# Choosing pressure and field for more excitation with the same electron tail

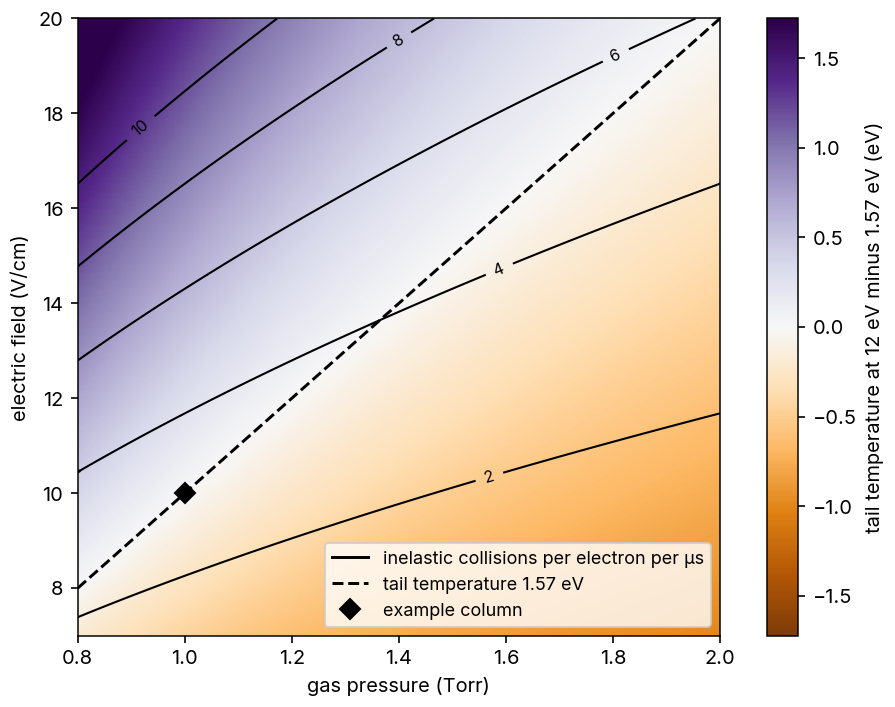

**Figure 1.** Calculated settings for a uniform dc glow-discharge column at 300 K. Colour shows the tail temperature at 12 eV relative to the example column (diamond): violet is hotter, orange colder. Tail temperature is the energy interval over which the electron distribution would fall by a factor e at its local slope. Solid lines give the number of inelastic collisions per electron per microsecond, averaged over all electrons; each collision costs 12 eV. The darkest violet also includes differences beyond the end of the colour scale. The model uses rough, round collision frequencies that are proportional to pressure and independent of electron energy, with inelastic collisions only above 12 eV. Wall losses are omitted.

We seek a setting that raises the inelastic collision rate from 2.9 to 4 per electron per microsecond while keeping the energy tail of the example column. The setting is the crossing of the dashed line with the solid line marked 4; its pressure is read on the lower axis, and its field in V/cm is ten times that number. Both must be raised together because they act differently on the two quantities. The tail depends only on the ratio of field $E$ to pressure $p$, which fixes how much speed an electron gains between collisions. The collision rate follows $E^2/p$: the force on an electron grows with $E$, its drift speed with $E/p$, and the power it receives with their product. In the steady state this power is spent in portions of 12 eV. Denser gas at a fixed field therefore gives each electron *fewer* inelastic collisions, as a horizontal walk to the right across the solid lines shows. The line marked 4 confirms the scaling: from its left end to its right end the field rises from about 10.5 to 16.5 V/cm, and the square of that ratio is close to 2.5, the ratio of the pressures. Along the dashed line, by contrast, $E^2/p$ grows in proportion to $p$. A rate of 6 with the same tail thus needs 1.5 times the pressure found at the crossing, which lies just beyond the upper right corner of the map.

Raising the field alone is simpler, but it changes the tail. Directly above the diamond, the line marked 4 is reached at about 11.7 V/cm, in pale violet, where the tail is roughly 0.2 eV hotter. The effect at higher energies is larger than this small shift suggests. Above 12 eV the distribution in velocity space varies with speed $v$ as $e^{-kv}/v$, where the constant $k$ is proportional to $p/E$. At the 12 eV speed, $kv$ falls from 14.3 to about 12.2. Since speed grows as the square root of energy, it is 1.29 times greater at 20 eV, and the population there relative to that at 12 eV rises by a factor of about $e^{0.29\times2.1}\approx1.8$. The crossing is therefore the better choice when the balance between processes at different energies must be preserved; the field-only setting suits a purpose that favours the more energetic ones. Either is a starting point for tests, since in a real gas the inelastic frequency rises gradually above threshold, and in a tube a few centimetres wide the walls can alter the distribution. In a self-sustained column, moreover, the field is not set freely: it adjusts until ionisation replaces the electrons that are lost.